\section*{Capillary shielding of a crack tip: inversion of condensate lengths}

\subsection*{Problem}

Model system: a long, stationary mode-I crack in a silica-type dielectric, in plane strain. An ethanol-type liquid condenses at its tip. The cell holds the pure vapour at pressure $p=s\,p_{\rm sat}$, where $s$ is the vapour activity and plays the part of the humidity.

Assumed parameters: plane-strain modulus $E'=E/(1-\nu^2)=$ 75 GPa, with relative standard error 2\,\%, and liquid molar volume $V=$ 60 cm$^3$/mol, with relative standard error 1\,\%. These are the model's values.

Held conditions: $T=$ 300 K, taken as free of error, and applied energy release rate $G=$ 0.5 J/m$^2$, known from the load with relative standard error 2\,\%.

Readings: the distance $d$ from the tip to the meniscus at four activities. They are made for the exercise and rounded to the nearest ten nanometres.

\begin{center}
\begin{tabular}{cc}
$s$ & $d$ (nm)\\ \hline
0.70 & 140\\
0.80 & 330\\
0.85 & 680\\
0.90 & 1510
\end{tabular}
\end{center}

Standard errors: $u_s=$ 0.003 for each activity and $u_d=$ 10 nm for each length, rounding included. All errors are independent.

Find: (i) the energy $\Gamma$ by which the condensate shields the tip, (ii) the product $\gamma\cos\theta$ of surface tension and cosine of the contact angle, (iii) the energy release rate $G_{\rm tip}$ at the tip, (iv) whether the readings allow a $\Gamma$ independent of $s$.

\subsection*{Premises}

\begin{itemize}
\item The liquid is continuous, incompressible and at rest, in equilibrium with an ideal vapour. The contact angle has its equilibrium value, $\theta<\pi/2$.
\item The solid is linear elastic. The zone length $d$ is small against the crack length and every other specimen dimension.
\item Wall slope and wall strain are taken to leading order. Line forces at the contact line do work through these two quantities, so their work is dropped.
\item Loads are counted from the state with the gas pressure $p$ on all surfaces.
\end{itemize}

\subsection*{Suction and meniscus}

Equal chemical potentials of liquid and vapour, both referred to saturation:
\begin{equation}
V(p_l-p_{\rm sat})=RT\ln s .
\end{equation}
The suction is $\sigma=p-p_l$, hence
\begin{equation}
\sigma=\frac{RT}{V}\ln\frac1s-(1-s)\,p_{\rm sat}.
\end{equation}
Since $1-s<\ln(1/s)$ for $0<s<1$, the last term is smaller than the first by at least the factor $p_{\rm sat}V/RT$, the ratio of the molar volumes of liquid and saturated vapour. This ratio is taken to zero:
\begin{equation}
\sigma=\frac{RT}{V}\ln\frac1s .
\label{kelvin}
\end{equation}

Between nearly parallel walls with opening $\delta_m$ the meniscus is a circular arc of radius $\delta_m/(2\cos\theta)$. Laplace's law gives
\begin{equation}
\sigma=\frac{2\gamma\cos\theta}{\delta_m}.
\label{laplace}
\end{equation}

\subsection*{Energy balance}

Let $x$ be the distance behind the tip and $\delta(x)$ the opening, with $\delta(0)=0$. The suction pulls the faces together over $0<x<d$. A $J$-contour outside the zone gives $G$. Contracted onto the faces and the tip, it gives
\begin{equation}
G=G_{\rm tip}+\int_0^d\sigma\,\frac{d\delta}{dx}\,dx
 =G_{\rm tip}+\sigma\delta_m ,
\end{equation}
because $\sigma$ is uniform in a liquid at rest. With \eqref{laplace},
\begin{equation}
G_{\rm tip}=G-\Gamma,\qquad \Gamma=\sigma\delta_m=2\gamma\cos\theta .
\label{shield}
\end{equation}
A higher activity lowers $\sigma$ and raises $\delta_m$ in inverse proportion, so $s$ drops out of the product.

Consistency with Young's law, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$: if the wet tip is at reversible equilibrium, $G_{\rm tip}=2\gamma_{SL}$, then \eqref{shield} gives $G=2\gamma_{SV}$. This is the cost of two faces in contact with vapour, which is what remains when crack and condensate advance together.

\subsection*{From length to shielding}

The readings give $d$, while \eqref{shield} needs $\delta_m$. Elasticity links the two.

Applied load: $K=\sqrt{GE'}$, with opening $(4/E')\,K\sqrt{2x/\pi}$.

A pair of closing line forces $P$ at distance $a$ lowers the stress intensity by $P\sqrt{2/(\pi a)}$ and the opening by
\begin{equation}
\frac{4P}{\pi E'}\ln\left|\frac{\sqrt x+\sqrt a}{\sqrt x-\sqrt a}\right| .
\end{equation}
Set $P=\sigma\,da$ and integrate over the zone. For the stress intensity,
\begin{equation}
K_{\rm tip}=K-2\sigma\sqrt{\frac{2d}{\pi}} .
\label{ktip}
\end{equation}
For the opening at $x=d$, substitute $\sqrt{a/d}=\tanh y$. The logarithm becomes $2y$, and
\begin{equation}
\int_0^d\ln\frac{\sqrt d+\sqrt a}{\sqrt d-\sqrt a}\,da
=4d\int_0^\infty \frac{y\tanh y}{\cosh^2y}\,dy=2d .
\end{equation}
Therefore
\begin{equation}
\delta_m=\frac{4}{E'}\left(K\sqrt{\frac{2d}{\pi}}-\frac{2\sigma d}{\pi}\right) .
\label{opening}
\end{equation}
Multiplying \eqref{opening} by $\sigma$ gives $(K^2-K_{\rm tip}^2)/E'$ with $K_{\rm tip}$ from \eqref{ktip}. The elastic solution thus reproduces the energy balance.

Define the dimensionless number
\begin{equation}
b=\sigma\sqrt{\frac{2d}{\pi GE'}} .
\label{b}
\end{equation}
Then
\begin{equation}
\Gamma=4G\,b(1-b),\qquad G_{\rm tip}=G(1-2b)^2 .
\label{invert}
\end{equation}
An open tip has $K_{\rm tip}>0$, hence $b<1/2$. On this branch a fixed $\Gamma$ at fixed $G$ means a fixed $b$. The model therefore predicts
\begin{equation}
d\,\ln^2(1/s)={\rm const}
\label{collapse}
\end{equation}
at constant load and temperature.

\subsection*{Inversion, reading by reading}

Errors of $s$ and $d$ enter $\ln b$ through $\ln\sigma+\frac12\ln d$. To first order their joint contribution to its standard error is
\begin{equation}
r_i=\left[\left(\frac{u_s}{s_i\ln(1/s_i)}\right)^2+\left(\frac{u_d}{2d_i}\right)^2\right]^{1/2}.
\label{ri}
\end{equation}
Equations \eqref{kelvin}, \eqref{b}, \eqref{invert} and \eqref{ri} give:

\begin{center}
\begin{tabular}{cccccc}
$s$ & $\sigma$ (MPa) & $b_i$ & $r_i$ (\%) & $\Gamma_i$ (J/m$^2$) & $\delta_m$ (nm)\\ \hline
0.70 & 14.8 & 0.0229 & 3.8 & 0.0447 & 3.01\\
0.80 & 9.28 & 0.0220 & 2.3 & 0.0429 & 4.63\\
0.85 & 6.76 & 0.0230 & 2.3 & 0.0449 & 6.64\\
0.90 & 4.38 & 0.0222 & 3.2 & 0.0434 & 9.90
\end{tabular}
\end{center}

The smallest meniscus opening exceeds five times the molecular spacing $(V/N_A)^{1/3}=$ 0.46 nm.

Combine the readings with weights $w_i=1/r_i^2$:
\begin{equation}
\ln\bar b=\frac{\sum_i w_i\ln b_i}{\sum_i w_i},\qquad
u_r=\Big(\sum_i w_i\Big)^{-1/2}.
\end{equation}
Result: $\bar b=$ 0.0224, with relative error $u_r=$ 1.3\,\% from the readings.

\subsection*{Test of independence from activity}

Scatter about the mean:
\begin{equation}
\chi^2=\sum_i w_i(\ln b_i-\ln\bar b)^2 .
\end{equation}
Four readings and one fitted constant leave an expected value of 3. The data give $\chi^2=$ 2.3, below it.

Trend: fit $\ln b=\mathrm{const}+m\ln\sigma$. With $X_i=\ln\ln(1/s_i)$, which differs from $\ln\sigma_i$ by a constant, and the weighted mean $\bar X$,
\begin{equation}
m=\frac{\sum_i w_i(X_i-\bar X)\ln b_i}{\sum_i w_i(X_i-\bar X)^2},\qquad
u_m=\Big[\sum_i w_i(X_i-\bar X)^2\Big]^{-1/2}.
\end{equation}
If the true slope is zero, an error of $X_i$ shifts $m$ in first order through $\ln b_i$ alone, and $r_i$ already contains that shift. Result: $m=$ 0.0022 with standard error 0.037. The slope is smaller in magnitude than its standard error, so the readings allow a $\Gamma$ independent of $s$.

The plot below shows the four readings of $d$ against $s$, together with the length that \eqref{b} gives for the constant value $b=\bar b$, at $T=$ 300 K, $G=$ 0.5 J/m$^2$, $E'=$ 75 GPa and $V=$ 60 cm$^3$/mol. With this single fitted constant the curve follows the readings closely from 140 nm to 1510 nm.

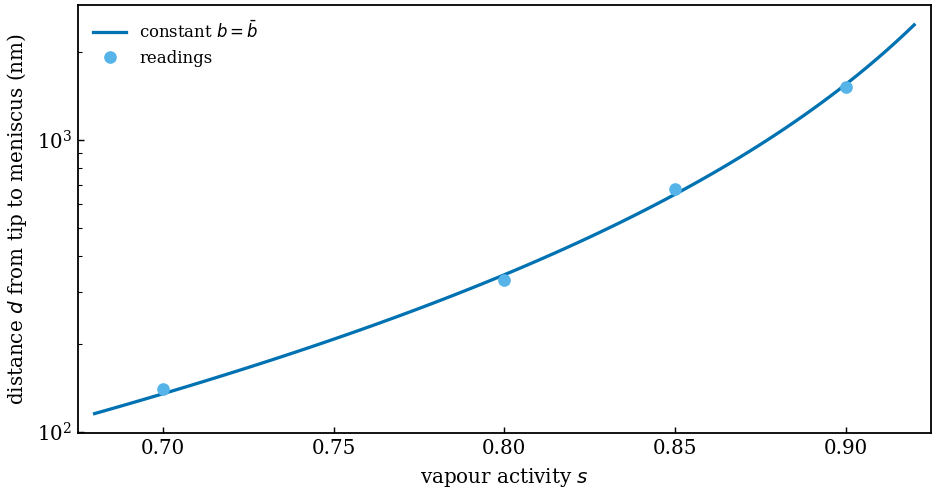

\subsection*{How errors carry through}

Errors of $G$, $E'$ and $V$ are common to all readings and do not average out. From \eqref{b} and \eqref{invert}, with $\rho=(1-2b)/(1-b)$,
\begin{equation}
d\ln\Gamma=\rho\left(d\ln\sigma+\tfrac12\,d\ln d\right)
+\frac{d\ln G}{2(1-b)}-\frac{\rho}{2}\,d\ln E' .
\label{dgamma}
\end{equation}
The molar volume acts through $d\ln\sigma=-d\ln V$. Contributions to $u_\Gamma/\Gamma$:

\begin{center}
\begin{tabular}{lc}
source & contribution (\%)\\ \hline
readings, $\rho u_r$ & 1.3\\
molar volume, $\rho u_V/V$ & 0.98\\
applied load, $(u_G/G)/[2(1-b)]$ & 1.0\\
modulus, $\rho u_{E'}/(2E')$ & 0.98\\ \hline
root of the sum of squares & 2.2
\end{tabular}
\end{center}

For the tip, $G$ and $\Gamma$ must not be treated as independent, since $\Gamma$ was inferred with the same $G$. Differentiating \eqref{invert} directly,
\begin{equation}
dG_{\rm tip}=(1-2b)\left[dG+2bG\,d\ln E'
-4bG\left(d\ln\sigma+\tfrac12\,d\ln d\right)\right].
\end{equation}
The variance follows as
\begin{equation}
u_{\rm tip}^2=(1-2b)^2\left[u_G^2+(2bG)^2\frac{u_{E'}^2}{E'^2}
+(4bG)^2\left(u_r^2+\frac{u_V^2}{V^2}\right)\right].
\end{equation}

\subsection*{Answers}

\begin{itemize}
\item Shielding energy: $\Gamma=$ 0.0439 J/m$^2$, standard error 9.5 × 10⁻⁴ J/m$^2$.
\item Capillary product: $\gamma\cos\theta=\Gamma/2=$ 0.0219 N/m, standard error 4.7 × 10⁻⁴ N/m. The model contains $\gamma$ and $\theta$ in this product alone, so the lengths cannot separate them. Since $\cos\theta\le1$, the product is a lower bound on $\gamma$, within its error.
\item Tip: $G_{\rm tip}=$ 0.456 J/m$^2$, standard error 0.0096 J/m$^2$. The condensate removes 8.78\,\% of the applied energy release rate.
\end{itemize}

\subsection*{Where to take the next reading}

By \eqref{collapse}, $d=C/\ln^2(1/s)$. The fit gives
\begin{equation}
C=\frac{\pi GE'\bar b^2}{2}\left(\frac{V}{RT}\right)^2 ,
\end{equation}
or $C=$ 17.2 nm. Inserted in \eqref{ri},
\begin{equation}
r^2(s)=\left(\frac{u_s}{s\ln(1/s)}\right)^2+\left(\frac{u_d\ln^2(1/s)}{2C}\right)^2 .
\end{equation}
As $s\to1$ the first term diverges: the suction tends to zero while the error of $s$ stays fixed. Lower $s$ shortens the condensate and raises the second term. Between the lowest and highest activities of the data, $r$ is least at $s=$ 0.82, where the errors of $s$ and $d$ in one reading contribute 2.2\,\% to the relative error of $b$.